## Response of the gel curve to the molecular-weight distribution

**Question.** A negative resist of linear polystyrene has a most probable distribution with weight-average mass $M_0$. How do the gel dose and the initial slope of the gel curve change if

- (a) every chain mass is doubled;
- (b) the chains are made monodisperse with mass $M_0$;
- (c) a mass fraction $f=0.05$ is replaced by most probable polystyrene of weight average $rM_0$, with $r=10$;
- (d) the same replacement is made with $r=0.1$?

**Model.** A uniform dose $D$ crosslinks each repeat unit, of mass $m$, independently with probability $q=kD\ll1$. The chains are long, there is no scission, and finite molecules contain no loops. Brackets denote mass-weighted averages over the unexposed chains, so $M_{w0}=\langle M\rangle$ and $M_{z0}=\langle M^2\rangle/\langle M\rangle$; $\langle M^3\rangle$ is finite.

A chain of mass $M$ carries a Poisson-distributed number of crosslinks with mean $qM/m$. Each leads to the gel with probability $g$, the gel mass fraction. The chain is soluble if none does:

$$1-g=\left\langle e^{-qgM/m}\right\rangle. \tag{1}$$

Expanding and dividing by $g$, with $x=qM_{w0}/m$, gives

$$1=x-\frac{M_{z0}}{2M_{w0}}x^2g+O(g^2).$$

Gel appears at $x=1$, and just above this point $g\simeq2(M_{w0}/M_{z0})(x-1)$. The gel dose and initial slope are therefore

$$D_g=\frac{m}{kM_{w0}},\qquad S=\left.\frac{dg}{d\ln D}\right|_{D_g^+}=\frac{2M_{w0}}{M_{z0}}=\frac{2\langle M\rangle^2}{\langle M^2\rangle}. \tag{2}$$

If the developed thickness is proportional to $g$, the initial contrast per decade of dose is $\gamma=S\ln10$. Monodisperse chains have $S=2$. The most probable mass distribution, $w(M)=(4M/M_0^2)e^{-2M/M_0}$, has $M_{z0}=3M_0/2$, so $S=4/3$.

**Reasoning.** By (2), the mean mass sets the threshold and the relative width sets the slope.

(a) Doubling the masses halves $D_g$. The relative width, and hence $S$, is unchanged.

(b) The mean is unchanged, and so is $D_g$. Removing the width raises $S$ by one half.

(c) The long chains raise the mean and lower $D_g$. Weighted by $M^2$, they dominate $\langle M^2\rangle$ despite their small mass fraction, so $S$ should fall steeply.

(d) The short chains add little to either moment and act as a diluent. Both moments shrink by roughly the factor $1-f$, so $D_g$ should rise, and $S$ fall, by roughly the fraction $f$.

**Calculation.** The moments of a blend are mass-weighted sums of those of its components. Relative to the original resist,

$$\frac{D_g}{D_{g,\mathrm{ref}}}=\frac{1}{1-f+fr},\qquad \frac{S}{S_{\mathrm{ref}}}=\frac{(1-f+fr)^2}{1-f+fr^2}.$$

In the slope ratio the denominator exceeds the numerator by $f(1-f)(r-1)^2$, so blending in either longer or shorter chains lowers $S$.

Take $m=104$ amu and, for a model polystyrene, the assumed values $M_0=10^{5}$ amu and $k=0.001$ m²/C. Then $D_{g,\mathrm{ref}}=1.04$ C/m². The last column below solves (1) at $1.1$ times each resist's own gel dose.

| Resist | $D_g/D_{g,\mathrm{ref}}$ | $S$ | $\gamma$ | $g$ |
|---|---|---|---|---|
| Original | 1 | 4/3 | 3.07 | 0.120 |
| (a) Doubled | 1/2 | 4/3 | 3.07 | 0.120 |
| (b) Monodisperse | 1 | 2 | 4.61 | 0.176 |
| (c) Long admixture | 0.690 | 0.471 | 1.08 | 0.0467 |
| (d) Short admixture | 1.05 | 1.28 | 2.95 | 0.115 |

The short chains raise the gel dose by 4.7% and lower the contrast by 4.0%, close to the dilution estimate. The same mass of long chains lowers the gel dose by 31% but costs 65% of the contrast. Doubling all masses lowers the gel dose further than this admixture does, and leaves the contrast intact.

The dose $D$ is varied on a logarithmic scale in the plot, which shows the solution $g$ of (1) for all five resists, with $f=0.05$ in both blends and $r=10$ or $r=0.1$. Doubling the masses shifts the original curve to lower dose without changing its shape, while monodisperse chains gel at the original dose and rise more steeply. The short chains move the curve only slightly, whereas the long chains add a shallow foot that begins at $0.690\,D_{g,\mathrm{ref}}$.

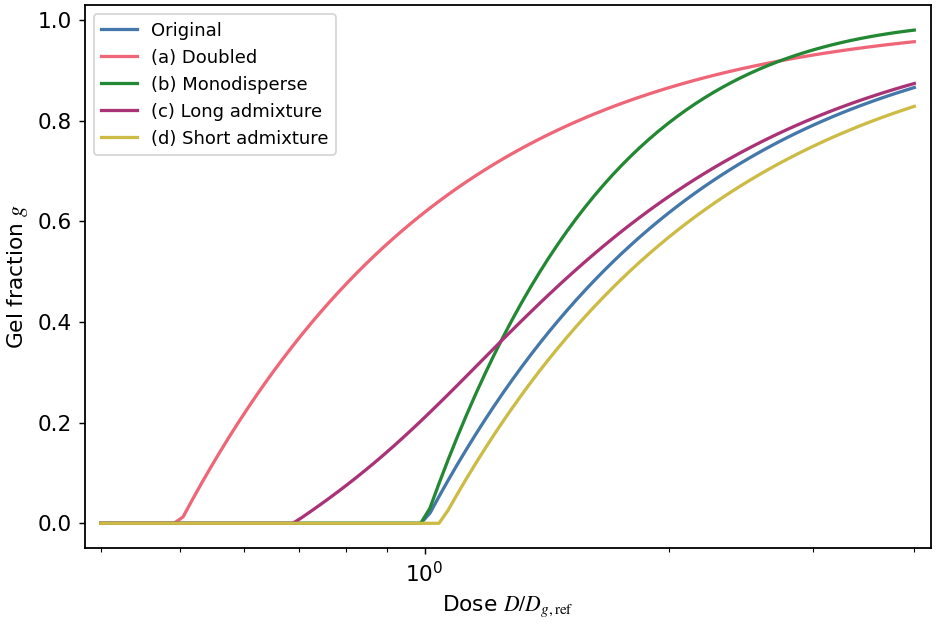

